# Office hours: how tall is a reflowed bump?

**Student:** I have a SnAgCu ball of diameter 300 µm reflowed on a round copper pad of diameter 250 µm. For the height I would slice the ball where its cross-section matches the pad and keep the larger part. That gives 233 µm. Why do I need a formula?

**Lecturer:** Because your slice throws solder away. Let us fix the premises first. The liquid wets the whole flat pad, of radius $a$, and its edge stays pinned at the rim. The bump lies above the pad plane, its surface tension $\gamma$ is uniform, and we leave its weight out of the energy. The volume $V$ is that of the ball, and volume and shape are kept on freezing. Height $h$ is measured from the pad plane.

**Student:** Then you say "spherical cap" and the rest is school geometry. You have assumed the answer.

**Lecturer:** So let us not assume it. I want the smallest model in which the bump can still choose its shape. At height $z$ let its radius $r$ obey

$$r^2=P(z)=(h-z)\left(\frac{a^2}{h}+\lambda z\right),\qquad 0\le z\le h,\quad \lambda>0 .$$

This gives $r=a$ at the pad and $r=0$ at the top. The surface is part of a spheroid, and it is a sphere when $\lambda=1$. There are two parameters, $h$ and $\lambda$, and the volume removes one:

$$V=\pi\int_0^h P\,dz=\frac{\pi h}{6}\left(3a^2+\lambda h^2\right).$$

One shape mode is left.

**Student:** With no mode at all you would have had an even smaller model.

**Lecturer:** With $\lambda=1$ imposed, the volume fixes $h$ and nothing is left to minimise. That would be your complaint again. Now for the energy. The wetted area is fixed, so the energy is $\gamma A$ plus a constant, where $A$ is the free surface area:

$$A=2\pi\int_0^h\sqrt{P+\tfrac14P'^2}\,dz=2\pi\int_0^h\sqrt{Q}\,dz .$$

With $B=\lambda h-a^2/h$, multiplying out gives

$$Q=a^2+\frac{B^2}{4}+(1-\lambda)Bz-\lambda(1-\lambda)z^2 .$$

**Student:** At $\lambda=1$ the $z$ terms vanish. That is neat, but it does not make the energy stationary.

**Lecturer:** No, so we differentiate. At $\lambda=1$, $\sqrt Q$ is the sphere radius

$$R=\frac{a^2+h^2}{2h},\qquad\text{so}\qquad A=2\pi Rh=\pi(a^2+h^2),\qquad \frac{\partial A}{\partial h}=2\pi h .$$

Next, at fixed $h$,

$$\left.\frac{\partial Q}{\partial\lambda}\right|_{\lambda=1}=\frac{Bh}{2}-Bz+z^2 .$$

Integrated from $0$ to $h$, the two $B$ terms cancel and $h^3/3$ remains. Hence

$$\left.\frac{\partial A}{\partial\lambda}\right|_{\lambda=1}=\frac{\pi}{R}\,\frac{h^3}{3}=\frac{2\pi h^4}{3(a^2+h^2)} .$$

**Student:** But $h$ cannot stay fixed. Changing $\lambda$ at constant volume moves the top.

**Lecturer:** Right, and that supplies the other term. Differentiating the volume constraint gives, at $\lambda=1$,

$$\frac{dh}{d\lambda}=-\frac{h^3}{3(a^2+h^2)} .$$

The total derivative is therefore

$$\frac{dA}{d\lambda}=\frac{2\pi h^4}{3(a^2+h^2)}-2\pi h\,\frac{h^3}{3(a^2+h^2)}=0 .$$

The cap is a stationary point for every $a$ and $h$.

**Student:** Stationary could still mean a maximum. And you have one mode, while a liquid surface has endlessly many.

**Lecturer:** One argument settles both. Take the cap of volume $V$ and add, below the pad plane, the missing part of its sphere. Now replace the cap by any other bump with the same rim and the same volume, still above the plane. The closed body keeps its total volume, and the part below keeps its area. By the isoperimetric theorem, a ball has the least surface area for a given volume, and no other shape ties with it. So the other bump has more free area than the cap. The one-mode model and the unrestricted problem have the same minimum.

**Student:** Fine, the cap is earned. Now I have a cubic, and cubics have three roots.

**Lecturer:** Setting $\lambda=1$ in the volume gives

$$h^3+3a^2h=\frac{6}{\pi}\,V .$$

The derivative of the left side is $3h^2+3a^2>0$, so there is one real root. To find it, put $h=2a\sinh u$ and use $4\sinh^3u+3\sinh u=\sinh3u$:

$$h^3+3a^2h=2a^3\left(4\sinh^3u+3\sinh u\right)=2a^3\sinh 3u .$$

Equating this to $\frac{6}{\pi}\,V$ gives $\sinh3u=\frac{3}{\pi}\,\frac{V}{a^3}$, and therefore

$$\boxed{\,h=2a\,\sinh\left[\frac13\,\operatorname{arsinh}\left(\frac{3}{\pi}\,\frac{V}{a^3}\right)\right]\,}$$

**Student:** Give me a case I can check without a calculator.

**Lecturer:** A hemisphere has $V=2\pi a^3/3$, so the argument of arsinh is 2. If $\sinh u=\tfrac12$, then $\sinh3u=4\cdot\tfrac18+3\cdot\tfrac12=2$. The formula returns $h=2a\cdot\tfrac12=a$, as it must.

**Student:** And my ball?

**Lecturer:** For a ball of diameter $D$, $V=\pi D^3/6$, so the argument is $D^3/(2a^3)$, which is 6.912. The height is 248.5 µm. Let us set it beside two other members of the model with the same pad and volume. The same substitution, with $h=(2a/\sqrt\lambda)\sinh u$, solves the constraint for any $\lambda>0$:

$$h(\lambda)=\frac{2a}{\sqrt\lambda}\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3\sqrt\lambda\,V}{\pi a^3}\right)\right].$$

| $\lambda$ | Shape | Height (µm) | Free area (mm²) |
|---|---|---:|---:|
| 1/2 | stretched upward | 296.9 | 0.24721 |
| 1 | spherical cap | 248.5 | 0.24313 |
| 2 | flattened | 205.5 | 0.24858 |

The middle row has the least area, and its height is the boxed formula.

**Student:** The height exceeds the pad radius. Doesn't the bump then bulge over the rim and break your profile?

**Lecturer:** It bulges, but we described $r$ as a function of $z$, and each height has one radius. The greatest width is $2R$, which is 311.4 µm.

**Student:** That is wider than the ball I started with!

**Lecturer:** It has to be. The bump is a sphere with a piece missing, yet it contains the whole volume of your ball. Its parent sphere must therefore be larger. Your slice kept the old sphere and lost the piece, which is why your height came out too small.

How does your error depend on the size of the pad? The plot shows the heights of the reflowed cap and of your sliced ball against the pad diameter, with the ball diameter held at 300 µm. Both heights fall as the pad widens, but the slice falls faster, so the gap between them grows.

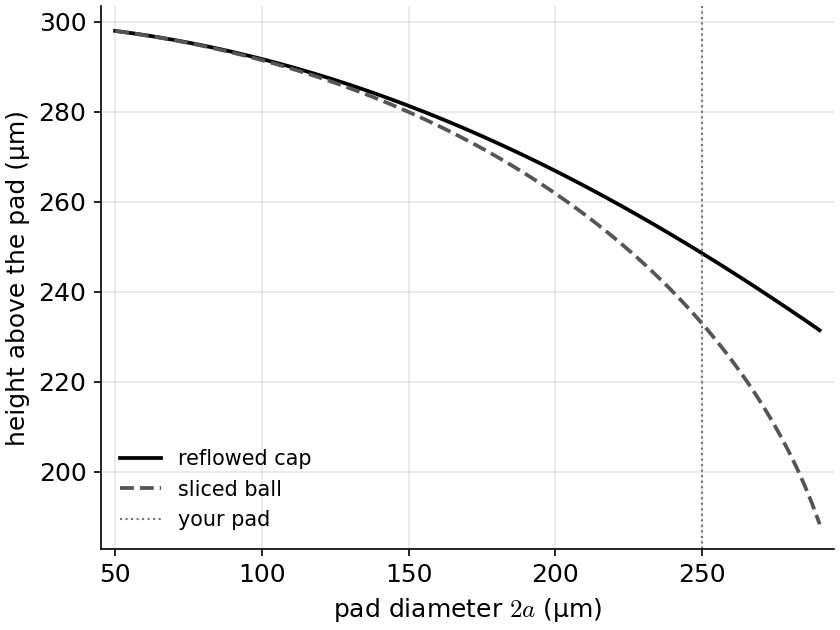

**Student:** One last objection. You never asked me for the surface tension of the alloy.

**Lecturer:** It multiplies the whole variable part of the energy, so any positive uniform $\gamma$ gives the same minimum. Under our premises, $V$ and $a$ determine the height.